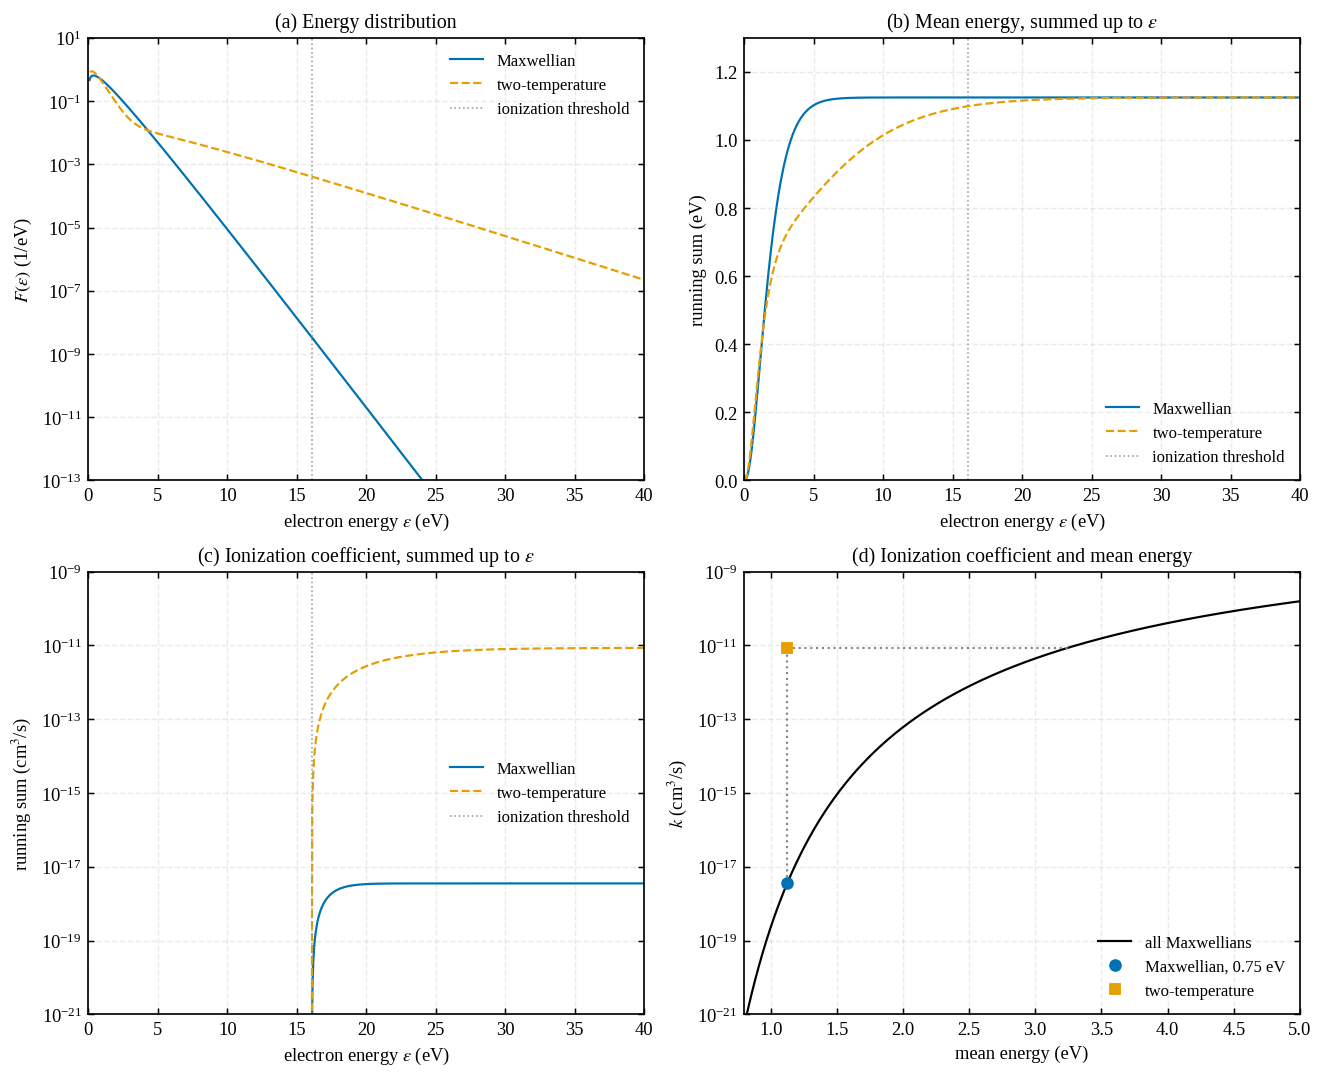

The curves are calculated for electrons striking ground-state argon atoms, with a model ionization cross section. Both energy distributions are chosen examples with equal mean energy. In an experiment, a probe could give the electron energies, while the ionization coefficient $k$ would follow from counting new ions, given the electron and gas densities.

**1. In the two-temperature case, how many electrons can ionize?**

In (b), find where the dashed curve meets the threshold line. It is only about 0.025 eV short of its final height, and that remainder is carried by electrons above threshold. Each has at least 16 eV, so their fraction is at most $0.025/16\approx0.0016$. Panel (c) shows that they do all the ionizing. Ion counting therefore registers a group that barely affects the mean energy.

**2. What temperature does the dashed tail in (a) have?**

A Maxwellian group follows $F\propto\sqrt{\varepsilon}\,e^{-\varepsilon/T}$, with $T$ in energy units. Between 10 and 40 eV the dashed curve falls by about four powers of ten, although $\sqrt{\varepsilon}$ doubles. The exponential alone must therefore fall by a factor of about $2\times10^4$:

$$T\approx\frac{30\ \text{eV}}{\ln(2\times10^4)}\approx3\ \text{eV}.$$

**3. Suppose you know only $k$ for the orange square and assume a single Maxwellian. What mean energy do you infer?**

Follow the horizontal dotted line in (d) to the black curve and read the energy below. It is nearly three times the true mean. Going the other way, from the mean energy to $k$, costs far more: the vertical dotted line spans over six powers of ten. The black curve is so steep because the number of Maxwellian electrons above the threshold $B$ varies mainly as $e^{-B/T}$. A modest change in energy thus corresponds to an enormous change in $k$.

**4. Can the mean energy, $k$ and the tail temperature together reveal how many electrons are hot, and how cold the others are?**

Yes, if there are two groups and each is Maxwellian. A hot group at 3 eV has a mean energy of $\tfrac32\times3=4.5$ eV. Look at the black curve there: it is about one power of ten above the orange square, half the spacing between labelled ticks. If only the hot group ionizes, it must contain about one tenth of the electrons.

The mean energy then fixes the cold group's mean, $\bar\varepsilon_c$:

$$0.1\times4.5+0.9\,\bar\varepsilon_c=1.125\ \text{eV},$$

so $\bar\varepsilon_c=0.75$ eV and $T_c=\tfrac23\bar\varepsilon_c=0.5$ eV.

Was it right to ignore ionization by the cold group? Its mean lies just beyond the left edge of (d), where the black curve has already dropped below the frame. The ion count has measured the hot fraction, and the mean energy has supplied the temperature of the rest.